# The Bohr–van Leeuwen theorem and the cancellation at the wall

I want to show that classical charges in thermal equilibrium have zero mean magnetic moment at every field and temperature. I then work out, for free electrons in a box, how this zero is shared between complete cyclotron orbits and orbits that skip along the walls.

## 1. Premises and conventions

I use SI units, write $e>0$ for the elementary charge, and set $\beta=1/k_BT$ with $T>0$. My premises are the following.

1. **Classical particles.** There are $N$ nonrelativistic point particles with charges $q_i$ and masses $m_i$, and they carry no intrinsic magnetic moments. A state is a point $(\mathbf r_1,\dots,\mathbf r_N,\mathbf p_1,\dots,\mathbf p_N)$ of phase space. Each canonical momentum ranges over all of $\mathbb R^3$.
2. **Prescribed field.** The field $\mathbf B=B\hat{\mathbf z}=\nabla\times\mathbf A$ is static and uniform. It is an external parameter, and the magnetic field made by the particles is not part of the model.
3. **Hamiltonian.** The energy is
$$H=\sum_{i=1}^N\frac{[\mathbf p_i-q_i\mathbf A(\mathbf r_i)]^2}{2m_i}+U(\mathbf r_1,\dots,\mathbf r_N).\tag{1}$$
The potential $U$ contains the external potentials and the interactions. It depends neither on the momenta nor on $B$.
4. **Container.** The particles are confined to a fixed bounded region of volume $V$ by hard walls that reflect specularly. The configuration integral
$$Q=\int_{V^N}\exp(-\beta U)\,d^{3N}r$$
is finite and nonzero.
5. **Equilibrium.** The probability density in phase space is canonical, proportional to $\exp(-\beta H)$. Angle brackets denote averages with this density.

The partition function and the free energy are
$$Z=\frac{1}{C\,h^{3N}}\int_{V^N}d^{3N}r\int_{\mathbb R^{3N}}d^{3N}p\;\exp(-\beta H),\qquad F=-k_BT\ln Z.\tag{2}$$
Here Planck's constant $h$ makes $Z$ dimensionless, and $C$ is the product of the factorials of the numbers of identical particles. Neither depends on $B$. The words clockwise and counterclockwise refer to the $xy$ plane seen from positive $z$.

## 2. The moment as a derivative of the free energy

Hamilton's equation for the position gives the velocity,
$$\mathbf v_i=\frac{\partial H}{\partial\mathbf p_i}=\frac{\mathbf p_i-q_i\mathbf A(\mathbf r_i)}{m_i}.\tag{3}$$
The magnetic moment of a current distribution $\mathbf j$ is $\tfrac12\int\mathbf r\times\mathbf j\,d^3r$. For point charges its component along the field is
$$\mu=\frac12\sum_i q_i\,(x_iv_{iy}-y_iv_{ix}),\tag{4}$$
and I define the magnetization as $M=\langle\mu\rangle/V$.

To connect $\mu$ with $H$, I choose the symmetric gauge $\mathbf A=\tfrac12B(-y,x,0)$. At fixed positions and canonical momenta, Eq. (3) gives
$$\frac{\partial v_{ix}}{\partial B}=\frac{q_iy_i}{2m_i},\qquad\frac{\partial v_{iy}}{\partial B}=-\frac{q_ix_i}{2m_i},\qquad\frac{\partial v_{iz}}{\partial B}=0.\tag{5}$$
The kinetic energy is $\sum_i m_iv_i^2/2$, and $U$ does not contain $B$. Therefore
$$\frac{\partial H}{\partial B}=\sum_i m_i\mathbf v_i\cdot\frac{\partial\mathbf v_i}{\partial B}=\frac12\sum_iq_i\,(y_iv_{ix}-x_iv_{iy})=-\mu.$$

I may differentiate Eq. (2) under the integral sign. The positions are bounded, so $\partial H/\partial B$ grows at most linearly in the momenta, while the Boltzmann factor falls off as a Gaussian in them; on any bounded interval of $B$ the differentiated integrand has an integrable bound. The result is
$$\langle\mu\rangle=-\left\langle\frac{\partial H}{\partial B}\right\rangle=\frac{1}{\beta Z}\frac{\partial Z}{\partial B}=-\left(\frac{\partial F}{\partial B}\right)_{T,V,N}.\tag{6}$$
The task is now to find how $Z$ depends on $B$.

## 3. The shift of the momenta

The integrand in Eq. (2) is positive, so by Tonelli's theorem I may integrate over the momenta first, with all positions held fixed. In that inner integral each $q_i\mathbf A(\mathbf r_i)$ is a constant vector. I substitute
$$\mathbf p_i'=\mathbf p_i-q_i\mathbf A(\mathbf r_i)=m_i\mathbf v_i.$$
This is a translation, so its Jacobian is 1. It maps $\mathbb R^3$ onto itself, so by premise 1 the limits of integration stay as they were. For each Cartesian component,
$$\int_{-\infty}^{\infty}\exp\left[-\frac{\beta(p-qA)^2}{2m}\right]dp=\int_{-\infty}^{\infty}\exp\left(-\frac{\beta p'^2}{2m}\right)dp'=\sqrt{2\pi mk_BT}.$$
The value contains neither $\mathbf A$ nor the position. I can therefore take all $3N$ such factors out of the position integral, which leaves $Q$:
$$Z=\frac{Q}{C}\prod_{i=1}^N\left(\frac{2\pi m_ik_BT}{h^2}\right)^{3/2}.\tag{7}$$
By premises 3 and 4, $Q$ is independent of $B$. Hence $Z(B)=Z(0)$ and $F(B)=F(0)$, and Eq. (6) gives
$$\boxed{\langle\mu\rangle=0,\qquad M=0\quad\text{for every }B\text{ and every }T>0.}\tag{8}$$

This is the Bohr–van Leeuwen theorem. Its range of validity is premises 1 to 5, which restrict neither the strength of the field nor the shape of the container, and which admit any interaction with finite $Q$. The shift used no property of the gauge, so Eq. (7) holds in every gauge. Since $M$ vanishes identically in $B$, so do all its derivatives with respect to $B$. There is no linear or nonlinear susceptibility, and no oscillation of $F$ with the field.

## 4. Two consequences of the same shift

### The mean current vanishes at each point

I change variables from $(\mathbf r_i,\mathbf p_i)$ to $(\mathbf r_i,\mathbf v_i)$. The Jacobian matrix is block triangular, and its determinant is a constant. The normalized probability density becomes
$$W=\frac{\exp(-\beta U)}{Q}\prod_i\left(\frac{\beta m_i}{2\pi}\right)^{3/2}\exp\left(-\frac{\beta m_iv_i^2}{2}\right).\tag{9}$$
It contains no trace of the field or the gauge. The velocities are independent of the positions and of one another, and each Cartesian component has mean zero and variance $k_BT/m_i$. Because $W$ is even in each velocity,
$$\langle\mathbf j(\mathbf r)\rangle=\sum_iq_i\langle\mathbf v_i\,\delta(\mathbf r-\mathbf r_i)\rangle=0\tag{10}$$
at every point of the container, including points next to a wall. It follows that all three components of the mean moment vanish, about any origin.

### Two terms cancel in the susceptibility

Differentiating the canonical average of $\mu$, and using $\partial H/\partial B=-\mu$, I get
$$\frac{\partial\langle\mu\rangle}{\partial B}=\left\langle\frac{\partial\mu}{\partial B}\right\rangle+\beta\left(\langle\mu^2\rangle-\langle\mu\rangle^2\right).$$
The first term follows from Eqs. (4) and (5), and it is diamagnetic:
$$\left\langle\frac{\partial\mu}{\partial B}\right\rangle=-\sum_i\frac{q_i^2}{4m_i}\langle x_i^2+y_i^2\rangle.$$
For the second I square Eq. (4) and average with Eq. (9). Products of different velocity components average to zero, and the squares give
$$\beta\langle\mu^2\rangle=\frac{\beta}{4}\sum_iq_i^2\,\langle x_i^2+y_i^2\rangle\frac{k_BT}{m_i}=\sum_i\frac{q_i^2}{4m_i}\langle x_i^2+y_i^2\rangle.$$
With $\langle\mu\rangle=0$, the two terms are equal and opposite. The moment does fluctuate, and the paramagnetic response associated with these fluctuations removes the diamagnetic term.

## 5. The moment of a complete cyclotron orbit

From here on I specialize to independent electrons, with charge $-e$, mass $m$ and $U=0$, and I take $B>0$. The box is $|x|\le L/2$, $|y|\le L/2$, $0\le z\le L_z$, so that $V=L^2L_z$. The density $n=N/V$ is uniform by Eq. (9). Reflection at the top or bottom reverses $v_z$ and leaves the transverse motion unchanged. I can therefore work with the projection of the motion on the $xy$ plane.

Between reflections the Lorentz force gives
$$\dot v_x=-\omega v_y,\qquad\dot v_y=\omega v_x,\qquad\omega=\frac{eB}{m}.$$
The solution is a counterclockwise circle with centre $(X,Y)$ and radius $\rho$:
$$(x,y)=(X+\rho\cos\theta,\;Y+\rho\sin\theta),\qquad(v_x,v_y)=\omega\rho\,(-\sin\theta,\;\cos\theta),\qquad\dot\theta=\omega.\tag{11}$$
By Eq. (4), the instantaneous moment of one electron is
$$\mu_1=-\frac{e\omega\rho}{2}\,(x\cos\theta+y\sin\theta).\tag{12}$$
When I insert the position from Eq. (11), the bracket becomes $X\cos\theta+Y\sin\theta+\rho$. Its first two terms average to zero over a full turn. With the transverse speed $v_\perp=\omega\rho$, a complete orbit thus has the mean moment
$$\bar\mu_1=-\frac{e\omega\rho^2}{2}=-\frac{mv_\perp^2}{2B}.\tag{13}$$

In polar coordinates for the transverse velocity, Eq. (9) says that $\theta$ is uniformly distributed and that the radius has the density
$$w(\rho)=\frac{\rho}{\rho_T^2}\exp\left(-\frac{\rho^2}{2\rho_T^2}\right),\qquad\rho_T=\frac{\sqrt{mk_BT}}{eB}.\tag{14}$$
This gives $\langle\rho^2\rangle=2\rho_T^2$, and the definition of $\rho_T$ gives $e\omega\rho_T^2=k_BT/B$. If I assigned the moment (13) to every electron, I would obtain the magnetization
$$M_0=-\frac{nk_BT}{B}.\tag{15}$$
This contradicts Eq. (8). The faulty step is the average over a full turn, which does not apply to an electron whose circle crosses a wall. I call such an orbit *skipping*, and I call an orbit *closed* if its whole circle fits in the cross-section of the box.

## 6. The current of skipping orbits at a flat wall

I first follow the motion at a single flat wall. For this section I put the wall at $x=0$ and let the gas fill $x<0$, with uniform density $n$ and the velocity distribution of Eq. (9). This is the orientation of the right-hand wall of the box.

A circle crosses the wall when $|X|<\rho$. I parametrize these centres by
$$X=-\rho\cos\alpha,\qquad0<\alpha<\pi.$$
The condition $x<0$ then reads $\cos\theta<\cos\alpha$, so the electron travels on the arc $\alpha<\theta<2\pi-\alpha$. It leaves the wall at $\theta=\alpha$ and returns at $\theta=2\pi-\alpha$.

Specular reflection reverses $v_x$ and preserves $v_y$. It therefore preserves both $\rho$ and $X=x-v_y/\omega$, and the next arc is a copy of the last one, displaced along the wall. By Eq. (11), the displacement and the duration of one arc are
$$\Delta y=-2\rho\sin\alpha,\qquad\Delta t=\frac{2(\pi-\alpha)}{\omega}.$$
The mean velocity along the wall is their ratio,
$$u=-\frac{\omega\rho\sin\alpha}{\pi-\alpha}.\tag{16}$$
It is negative. Along the right-hand wall the electrons advance toward negative $y$, which is clockwise around the box and opposite to the sense of the closed orbits.

Next I count these electrons. At fixed $\rho$ and $\theta$, the map from $(x,y)$ to $(X,Y)$ is a translation, so the centres have the same uniform density as the positions. For a given $X$, the allowed arc is the fraction $(\pi-\alpha)/\pi$ of all angles. The number of electrons per unit wall area with radius in $d\rho$ and centre in $dX$ is then
$$n\,w(\rho)\,d\rho\;\frac{\pi-\alpha}{\pi}\,dX,\qquad dX=\rho\sin\alpha\,d\alpha.$$
These electrons are spread uniformly in $\theta$ along the arc, and $\theta$ advances at a constant rate. Their ensemble mean of $v_y$ therefore equals the time average $u$.

Multiplying the number by $-eu$ and integrating gives the current along $+y$ per unit height of wall:
$$K=\int_0^\infty d\rho\,w(\rho)\,\frac{ne\omega\rho^2}{\pi}\int_0^\pi\sin^2\alpha\,d\alpha=\frac{ne\omega}{2}\langle\rho^2\rangle=\frac{nk_BT}{B}.\tag{17}$$
A sheet current $K$ running counterclockwise around the four side walls is a loop of current $KL_z$ and area $L^2$. Its moment is $KL_zL^2=Nk_BT/B$, which is $-M_0V$.

Equation (17) was derived for a single infinite wall. In a finite box the skipping electrons occupy a layer of finite thickness, they turn corners, and they must be removed from the count of closed orbits. The next calculation includes all three effects.

## 7. The cancellation in a box of any size

I return to the origin on the axis of the box and fix $\rho$ and $\theta$, which means fixing the transverse velocity. The positions are uniform over the cross-section, with probability density $1/L^2$. For the moment let $\rho<L/2$.

### Closed orbits

The circle fits in the box when $|X|<L/2-\rho$ and $|Y|<L/2-\rho$. By Eq. (11), the corresponding positions fill a square $S$ of side $L-2\rho$ centred at $(\rho\cos\theta,\rho\sin\theta)$. The integral of a coordinate over $S$ is the area of $S$ times the coordinate of its centre, so
$$\int_S(x\cos\theta+y\sin\theta)\,dx\,dy=\rho\,(L-2\rho)^2.$$
With Eq. (12), the closed orbits contribute to the mean moment per electron the amount
$$\mu_{\rm c}(\rho)=-\frac{e\omega\rho^2}{2}\left(1-\frac{2\rho}{L}\right)^2.\tag{18}$$

### Skipping orbits

The remaining positions form a frame around $S$. Since $S$ is off centre, the left and right sides of the frame have the widths
$$a_{\rm l}=\rho(1+\cos\theta),\qquad a_{\rm r}=\rho(1-\cos\theta).$$
To integrate $x$ over the frame, I cut it into four strips. The two strips that border $S$ at larger and smaller $y$ are taken to span the full width of the box, and they give zero because $x$ is odd. The left and right strips then have length $L-2\rho$, and their centres lie at $x=-(L-a_{\rm l})/2$ and $x=(L-a_{\rm r})/2$. Thus
$$\int_{\rm frame}x\,dx\,dy=\frac{L-2\rho}{2}\left[a_{\rm r}(L-a_{\rm r})-a_{\rm l}(L-a_{\rm l})\right].\tag{19}$$
The bracket factorizes as $(a_{\rm r}-a_{\rm l})(L-a_{\rm r}-a_{\rm l})=-2\rho\cos\theta\,(L-2\rho)$. The integral is therefore $-\rho\cos\theta\,(L-2\rho)^2$. Cutting the frame the other way gives $-\rho\sin\theta\,(L-2\rho)^2$ for the integral of $y$. I insert both in Eq. (12), and the angle drops out:
$$\mu_{\rm s}(\rho)=+\frac{e\omega\rho^2}{2}\left(1-\frac{2\rho}{L}\right)^2=-\mu_{\rm c}(\rho).\tag{20}$$

The cancellation is exact, corners included, and it holds separately for each radius. For $\rho\ge L/2$ there are no closed orbits. The skipping electrons then fill the whole cross-section, over which Eq. (12) integrates to zero, so both contributions vanish.

The areas of $S$ and of the frame do not depend on $\theta$. Each class therefore has zero mean velocity, and its moment is independent of my choice of origin.

### Thermal averages

I introduce the scaled radius $s=\rho/\rho_T$ and the scaled size $b=L/2\rho_T$. Averaging Eqs. (18) and (20) with the weight (14) gives the two contributions to the magnetization,
$$M_{\rm c}=-\frac{nk_BT}{B}\,g(b),\qquad M_{\rm s}=+\frac{nk_BT}{B}\,g(b),\tag{21}$$
where
$$g(b)=\frac12\int_0^bs^3\left(1-\frac sb\right)^2\exp(-s^2/2)\,ds.\tag{22}$$
The fraction $f$ of electrons on skipping orbits follows from the relative area of $S$:
$$1-f(b)=\int_0^bs\left(1-\frac sb\right)^2\exp(-s^2/2)\,ds.$$

Both integrals reduce to $J_k=\int_0^bs^k\exp(-s^2/2)\,ds$. I abbreviate $E=\exp(-b^2/2)$ and $G=\sqrt{\pi/2}\,\operatorname{erf}(b/\sqrt2)$, so that $J_0=G$ and $J_1=1-E$. Integration by parts gives $J_k=(k-1)J_{k-2}-b^{k-1}E$, and hence
$$J_2=G-bE,\qquad J_3=2-(b^2+2)E,$$
$$J_4=3G-(b^3+3b)E,\qquad J_5=8-(b^4+4b^2+8)E.$$
Expanding the squares, I have $2g=J_3-2J_4/b+J_5/b^2$ and $1-f=J_1-2J_2/b+J_3/b^2$. Collecting terms,
$$g(b)=1-\frac{3G}{b}+\frac{4(1-E)}{b^2},\qquad f(b)=\frac{2G}{b}-\frac{2(1-E)}{b^2}.\tag{23}$$

For a large box, $b\to\infty$, I find $g\to1$. Then $M_{\rm c}\to M_0$ and $M_{\rm s}\to K$, in agreement with the arc-by-arc calculation of Eq. (17). In the same limit $bf\to\sqrt{2\pi}$, so the skipping fraction falls as $1/L$. The mean moment of a skipping electron is $(k_BT/B)\,g/f$, and it grows in proportion to $L$. This is why a wall layer contributes a total moment proportional to the volume.

For a weak field at fixed $L$, I use $b\propto B$. Replacing the exponential in Eq. (22) by its upper bound 1 gives $g\le b^4/120$. Each contribution in Eq. (21) therefore vanishes at least as fast as $B^3$, and the $1/B$ divergence of Eq. (15) does not occur in a finite box.

## 8. Numerical illustration

I take a Drude electron gas in a hard-walled cube at $T=$ 300 K and $B=$ 1 T, as a model of the conduction electrons in a doped semiconductor. The assumed parameters are a density $n=$ 10¹⁷ cm⁻³, an isotropic effective mass $m$ of 0.3 free-electron masses, and an edge $L=L_z=$ 10 µm. All results below belong to this model.

A Drude collision is here an event that redraws an electron's velocity from the Maxwell distribution at fixed position, at a rate independent of its state. Such events leave Eq. (9) unchanged. Equations (21) and (23) are averages over that density, with the two classes defined by instantaneous position and velocity, so the collision time does not enter them.

The cube holds $N=$ 1.00 × 10⁸ electrons. The cyclotron frequency is $\omega=$ 5.86 × 10¹¹ s⁻¹, and the thermal radius is $\rho_T=$ 210 nm, which makes $b=$ 23.8. The scale of the orbital moment is $k_BT/B=$ 447 $\mu_B$, where $\mu_B$ is the Bohr magneton.

Counting every electron as a complete orbit would give $M_0=$ −414 A/m by Eq. (15). The skipping current at a flat wall is $K=$ 414 A/m by Eq. (17). For the finite cube, Eq. (23) gives $g=$ 0.849 and $f=$ 0.102.

I compute the closed-orbit moment from Eqs. (21) and (23). For the skipping moment I insert the strip expression (19) and its counterpart for $y$ in Eq. (12), and integrate numerically over the radii with the weight (14). By Eq. (20) any fixed angle serves for this, and I take $\theta=$ 0.7 rad.

| Orbits | Share of electrons (%) | Mean moment per electron of the class ($\mu_B$) | Total moment (J/T) | Contribution to $M$ (A/m) |
|---|---|---|---|---|
| Closed | 89.8 | −422 | −3.52 × 10⁻¹³ | −352 |
| Skipping | 10.2 | 3730 | 3.52 × 10⁻¹³ | 352 |
| All | 100 | 0 | 0 | 0 |

The 10.2 % of the electrons that skip along the walls contribute 352 A/m. This cancels the −352 A/m of all the closed orbits and leaves $M=0$, as Eq. (8) requires.

The plot below shows the two contributions of Eq. (21) as functions of the field for the same cube, with $L=$ 10 µm, $T=$ 300 K, and the density and mass held fixed. In a weak field, where $\rho_T$ exceeds $L/2$ and few circles fit in the box, both vanish as $B^3$; with increasing field their magnitudes pass through a maximum and then approach $nk_BT/B$. The two curves are mirror images, so their sum is zero at every field.

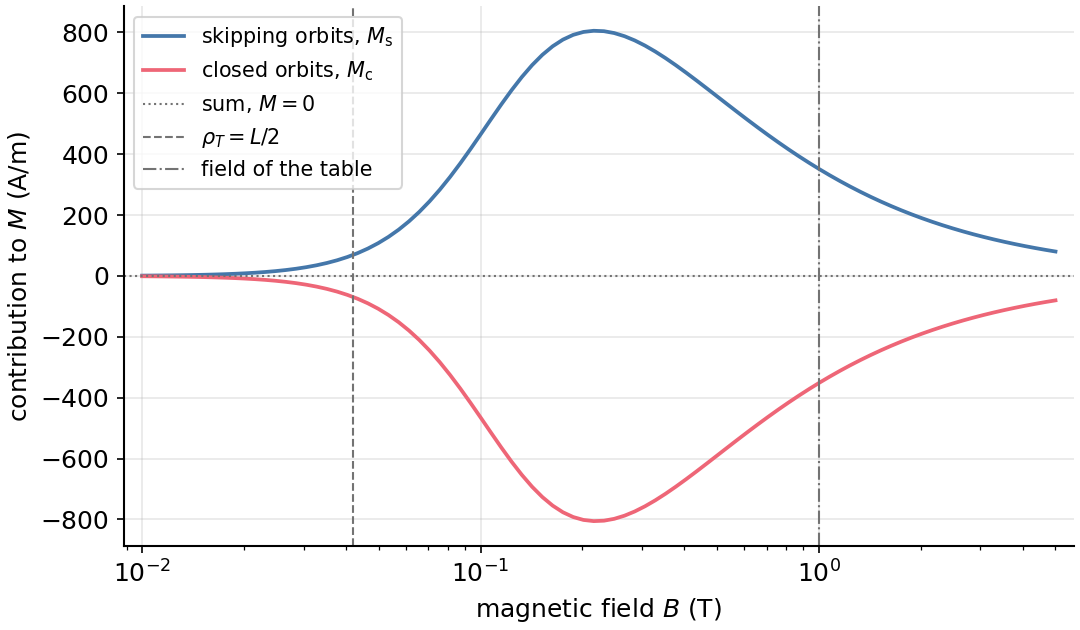

